# Duplicate execution with retry: mean cost and residual error

**Student:** Two cores run the same control task, and a comparator looks at their outputs. If the outputs agree, the result is released. If they differ, both are discarded and both cores run the task again. Why should any wrong result survive such a check?

**Lecturer:** Because two wrong outputs can be equal, and then the comparator has no difference to detect. Let $p$ be the probability that one run is wrong, and let $c$ be the probability that two outputs agree, given that both are wrong. Let $N$ be the number of pairs used, the first pair and the accepted pair included. I will derive

$$
E[N]=\frac{1}{(1-p)^2+c\,p^2},\qquad
P_{\rm w}=\frac{c\,p^2}{(1-p)^2+c\,p^2},
$$

where $P_{\rm w}$ is the probability that the released result is wrong. The premises are these.

1. For given inputs the task has one correct output. Every run returns an output, which is correct with probability $1-p$ and wrong with probability $p$.
2. All runs are statistically independent and follow the same distribution. Before each pair, both cores are reset to the same starting state and receive the same inputs.
3. Given that both runs of a pair are wrong, their outputs agree with probability $c$.
4. The comparator makes no errors. It compares the complete outputs and accepts a pair if and only if they are equal.
5. After a disagreement both outputs are discarded, and the next comparison uses two new runs.
6. The case $p=1$ together with $c=0$ is excluded.

## One pair

**Student:** Then a pair is either right or wrong, and I need two probabilities?

**Lecturer:** You need three, because a pair can also be rejected. Start from the four combinations of right and wrong. By independence, both runs are right with probability $(1-p)^2$, the first alone is wrong with probability $p(1-p)$, the second alone is wrong with probability $(1-p)p$, and both are wrong with probability $p^2$.

Now apply the comparator to each combination:

- Two right outputs are equal, because premise 1 allows one correct output. The pair is accepted.
- A right output and a wrong output differ, because a wrong output is by definition not the correct one. The pair is rejected.
- Two wrong outputs are equal with probability $c$ and differ with probability $1-c$.

Collecting the cases gives

$$
\begin{aligned}
P(\text{accepted and right})&=(1-p)^2,\\
P(\text{accepted and wrong})&=B=c\,p^2,\\
P(\text{rejected})&=D=2p(1-p)+(1-c)p^2 .
\end{aligned}
$$

The probability that a pair is accepted is the sum of the first two,

$$
A=(1-p)^2+c\,p^2 .
$$

**Student:** How do I know that no case was lost?

**Lecturer:** Add all three probabilities. The terms with $c$ cancel, and what remains is

$$
A+D=(1-p)^2+2p(1-p)+p^2=\big[(1-p)+p\big]^2=1 .
$$

Hence $D=1-A$. Both terms of $A$ are non-negative, so $A$ vanishes if and only if both vanish. The first vanishes for $p=1$, and the second is then $c$. Premise 6 excludes exactly that combination, so $A>0$ and $D<1$.

## The mean number of pairs

**Student:** Retrying could go on forever. Doesn't that spoil the average?

**Lecturer:** More than $n$ pairs are needed if and only if the first $n$ pairs are all rejected. Different pairs contain different runs, so their rejections are independent, and

$$
P(N>n)=D^n,\qquad n=0,1,2,\dots
$$

Since $D<1$, this tends to zero as $n$ grows. The event that the procedure never stops is contained in each event $N>n$, so its probability is at most $D^n$ for every $n$. It is therefore zero.

**Student:** A vanishing probability of running forever doesn't yet give me a finite mean.

**Lecturer:** It doesn't, so the mean needs its own calculation. Write $N$ as a count. For each $n\ge 0$, let $I_n$ equal 1 if $N>n$ and 0 otherwise. When $N=k$, the indicators $I_0,\dots,I_{k-1}$ equal 1 and the rest equal 0, so

$$
N=\sum_{n=0}^{\infty} I_n .
$$

All terms are non-negative, so the expectation may be taken term by term, by the monotone convergence theorem. The expectation of $I_n$ is $P(N>n)$. The result is a geometric series with ratio $D<1$:

$$
E[N]=\sum_{n=0}^{\infty}P(N>n)=\sum_{n=0}^{\infty}D^n=\frac{1}{1-D}=\frac1A .
$$

This is the first claim, and it shows that the mean is finite.

**Student:** Could I get it without a series?

**Lecturer:** Yes, now that finiteness is established. One pair is used in every case. With probability $D$ it is rejected, and the procedure then starts afresh with the same mean still ahead. Therefore

$$
E[N]=1+D\,E[N],
$$

and solving for $E[N]$ gives $1/(1-D)=1/A$ again. Each pair contains two runs, so the mean number of core runs is $2/A$.

## The wrong results that get through

**Student:** One pair is accepted with a wrong result with probability $c\,p^2$. Why isn't that the residual error?

**Lecturer:** Because $c\,p^2$ counts the first pair alone. A rejected first pair leads to a second pair, which has its own chance to deliver two equal wrong outputs. For the release to happen at pair $n$ with a wrong result, the first $n-1$ pairs must be rejected and pair $n$ must be accepted and wrong. By independence,

$$
P(N=n,\ \text{wrong})=D^{\,n-1}B .
$$

These events exclude each other for different $n$, so their probabilities add:

$$
P_{\rm w}=\sum_{n=1}^{\infty}D^{\,n-1}B=\frac{B}{1-D}=\frac{B}{A}
=\frac{c\,p^2}{(1-p)^2+c\,p^2}.
$$

This is the second claim. Since $A\le 1$, the residual error is at least as large as $c\,p^2$.

**Student:** And the same sum for right results?

**Lecturer:** Replace $B$ by $(1-p)^2$, and you get $(1-p)^2/A$. The two probabilities add to $A/A=1$, which agrees with the finding that the procedure stops with probability one.

## Does a long struggle make the result suspicious?

**Student:** Suppose the controller needed three pairs before it found agreement. Shouldn't I trust that result less than one accepted at once?

**Lecturer:** Under these premises, no. Acceptance at pair $n$, right or wrong, has probability $D^{n-1}A$. For any $n$ for which this is positive, divide:

$$
P(\text{wrong}\mid N=n)=\frac{D^{\,n-1}B}{D^{\,n-1}A}=\frac BA=P_{\rm w}.
$$

The number of retries cancels. It carries no information about the correctness of the released result, because $p$ and $c$ are known constants and the pairs are independent.

**Student:** If I don't know $p$, three rejections in a row would tell me something about it.

**Lecturer:** They would, and that is a different premise. If $p$ is itself uncertain, the factor $D^{n-1}$ depends on the unknown value and must be averaged together with $B$ and $A$. It then no longer cancels in general. The derivation here takes $p$ as fixed and known.

**Student:** A controller has a deadline. It can't retry without limit.

**Lecturer:** Then allow at most $m$ pairs, and let the controller report "no result" if all are rejected. Three outcomes remain. No result is released with probability $D^m$. A wrong result is released with probability

$$
\sum_{n=1}^{m}D^{\,n-1}B=\frac{B\,(1-D^m)}{A},
$$

by the finite geometric sum, and a right one with probability $(1-p)^2(1-D^m)/A$. Among the released results, the wrong fraction is still $B/A$, because the factor $1-D^m$ cancels. The mean number of pairs becomes smaller. The count now stops at $m$, so the indicators $I_0,\dots,I_{m-1}$ are the ones that contribute:

$$
E[\min(N,m)]=\sum_{n=0}^{m-1}D^n=\frac{1-D^m}{A}.
$$

## When the comparison pays

**Student:** Is duplicate execution better than a single run for every $p$?

**Lecturer:** Compare the error probability $p$ of a single run with $P_{\rm w}$. Put the difference over the common denominator $A$:

$$
p-P_{\rm w}=\frac{p\,(1-p)^2+c\,p^3-c\,p^2}{A}.
$$

The last two terms of the numerator combine to $-c\,p^2(1-p)$. Taking out the factor $p(1-p)$ gives

$$
p-P_{\rm w}=\frac{p\,(1-p)\,\big[\,1-(1+c)\,p\,\big]}{A}.
$$

For $0<p<1$, the sign is that of the bracket. The comparison lowers the error probability if

$$
p<\frac{1}{1+c},
$$

and raises it if $p$ is larger than this bound.

Each curve of $P_{\rm w}$ starts out below the straight line of the single run and crosses it once between $p=0$ and $p=1$, at $p=1/(1+c)$. The error probabilities are plotted against $p$, with $c$ held fixed at 1, 1/4 and 1/10. The smaller $c$ is, the farther to the right the crossing lies, and the wider the range in which the comparison pays.

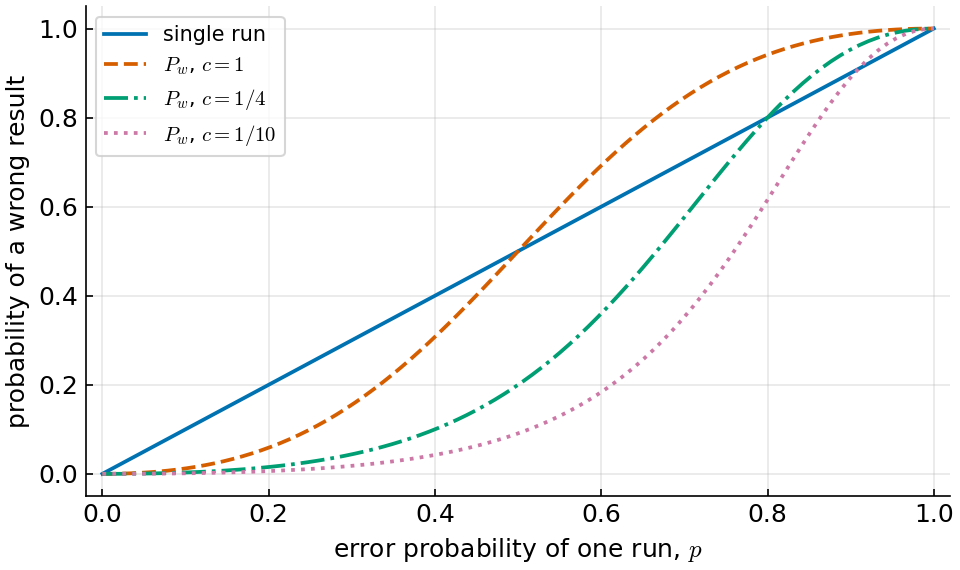

**Student:** How can checking make things worse?

**Lecturer:** Take $c=1$, so that all wrong outputs are equal. The bound is then $p<1/2$. Above it, two equal wrong outputs are more likely than two right ones, and the comparator selects for agreement, not for truth.

**Student:** And for small $p$, what do the formulas reduce to?

**Lecturer:** Expand in powers of $p$ at fixed $c$. From $A=1-D$ with $D=2p-(1+c)p^2$, the geometric series gives

$$
\frac1A=1+D+D^2+\dots=1+2p+(3-c)\,p^2+O(p^3),
$$

where the coefficient of $p^2$ is $-(1+c)$ from $D$ plus $4$ from $D^2$. Multiplying by $c\,p^2$ yields

$$
P_{\rm w}=c\,p^2+2c\,p^3+O(p^4).
$$

The extra cost thus starts at first order in $p$, since a single wrong run is enough to reject a pair. The residual error starts at second order, since it takes two wrong runs.

## Where the premises enter

**Student:** Discarding both outputs looks wasteful. Why not keep the second output and compare it with one new run?

**Lecturer:** You may build such a scheme, but it has a different formula. Take $c=0$ and write $r=1-p$. Run three times, and compare run 1 with run 2 and then run 2 with run 3. A comparison succeeds if both of its runs are right. Each of the two comparisons has success probability $r^2$, and both succeed with probability $r^3$, because they share run 2. Neither succeeds with probability

$$
1-2r^2+r^3 .
$$

Two fresh pairs would both fail with probability $(1-r^2)^2=1-2r^2+r^4$. The difference is $r^3-r^4=r^3(1-r)$, which is positive for $0<r<1$. The shared run couples the two comparisons, so the product rule $D^n$ no longer applies. Premise 5 is what makes it valid.

**Student:** The two cores sit on one chip and share a clock and a supply. Isn't independence within a pair the weaker point?

**Lecturer:** Let us see what the result owes to it. Suppose that in each pair, with probability $g$, a common disturbance makes both outputs wrong and equal. Otherwise the earlier model holds. Different pairs remain independent. Then a pair is accepted with probability $A_g=g+(1-g)A$, and it is accepted and wrong with probability $B_g=g+(1-g)B$. The sums over $n$ used independence between pairs, so they carry over for $A_g>0$:

$$
E[N]=\frac{1}{A_g},\qquad P_{{\rm w},g}=\frac{g+(1-g)\,c\,p^2}{g+(1-g)\,A}.
$$

Subtract the earlier residual error. The products $(1-g)AB$ cancel in the numerator, and $A-B=(1-p)^2$ leaves

$$
P_{{\rm w},g}-P_{\rm w}=\frac{g\,(1-p)^2}{A\,A_g}\ \ge 0 .
$$

At $p=0$ we have $A=A_g=1$ and $P_{\rm w}=0$, so $P_{{\rm w},g}=g$. Lowering the independent error probability to zero leaves the common part in place. The two formulas claimed at the start are the case $g=0$.

## Where $c$ comes from

**Student:** You treat $c$ as a given number. Can I calculate it?

**Lecturer:** Yes, if you know how wrong outputs are distributed. Let there be $M$ possible wrong outputs, and let $q_j$ be the probability of output $j$, given that the run is wrong. The $q_j$ add to 1. Two independent wrong runs both give output $j$ with probability $q_j^2$, so

$$
c=\sum_{j=1}^{M}q_j^2 .
$$

The Cauchy–Schwarz inequality gives $1=\big(\sum_j q_j\big)^2\le M\sum_j q_j^2$, hence $c\ge 1/M$. Equality holds when all $q_j$ equal $1/M$.

**Student:** So a longer output word makes $c$ smaller?

**Lecturer:** That depends on which wrong words occur. Suppose a wrong output differs from the correct word of $w$ bits in one bit, with each position equally likely. Then $M=w$, and $c=1/w$. If all $2^w-1$ wrong words were equally likely, we would have $c=1/(2^w-1)$. The word length alone does not fix $c$.

## Numerical illustration: a lockstep dual-core controller

**Student:** Put numbers on it for an automotive controller with two lockstep cores.

**Lecturer:** Take a model controller in a particle-beam test. Both cores execute the same task in step, and the comparator examines the output word at the end of the run. The run time is $\tau=$ 1 ms, and the output word has 32 bits. Error events strike each core independently as a Poisson process with an assumed rate $\lambda=$ 20 per second. A run is wrong if at least one event falls within it. As a further assumption, a wrong run returns the correct word with one bit flipped, each position being equally likely, whatever the number of events.

**Student:** Then $p$ is one minus the probability of no event?

**Lecturer:** Yes. The Poisson probability of no event in time $\tau$ is $e^{-\lambda\tau}$, so

$$
p=1-e^{-\lambda\tau},\qquad c=\frac1w .
$$

This gives $p=$ 0.0198 and $c=$ 0.0312. The results for retry without a limit are:

| Quantity | Value |
|---|---|
| Acceptance probability per pair, $A$ | 0.9608 |
| Mean number of pairs, $1/A$ | 1.041 |
| Mean number of core runs, $2/A$ | 2.082 |
| Probability of a wrong released result, $P_{\rm w}$ | 1.28 × 10⁻⁵ |
| Error reduction against a single run, $p/P_{\rm w}$ | 1550 |

**Student:** And the time?

**Lecturer:** Let resetting and comparing add an assumed 0.1 ms to each pair. Every attempt then lasts $t_{\rm a}=$ 1.10 ms, and the mean time to a released result is $t_{\rm a}/A=$ 1.14 ms.

**Student:** With a deadline of 5 ms, how many attempts fit?

**Lecturer:** The largest whole number of attempts that fits is $m=$ 4. The controller then reports no result with probability $D^m=$ 2.36 × 10⁻⁶, and it releases a wrong one with probability $B(1-D^m)/A=$ 1.28 × 10⁻⁵. In this model, a wrong release is the more probable of the two failures. Further retries would reduce the probability of no result, but the wrong fraction among released results would stay at $P_{\rm w}$. To lower that fraction, one has to lower $p$ or $c$.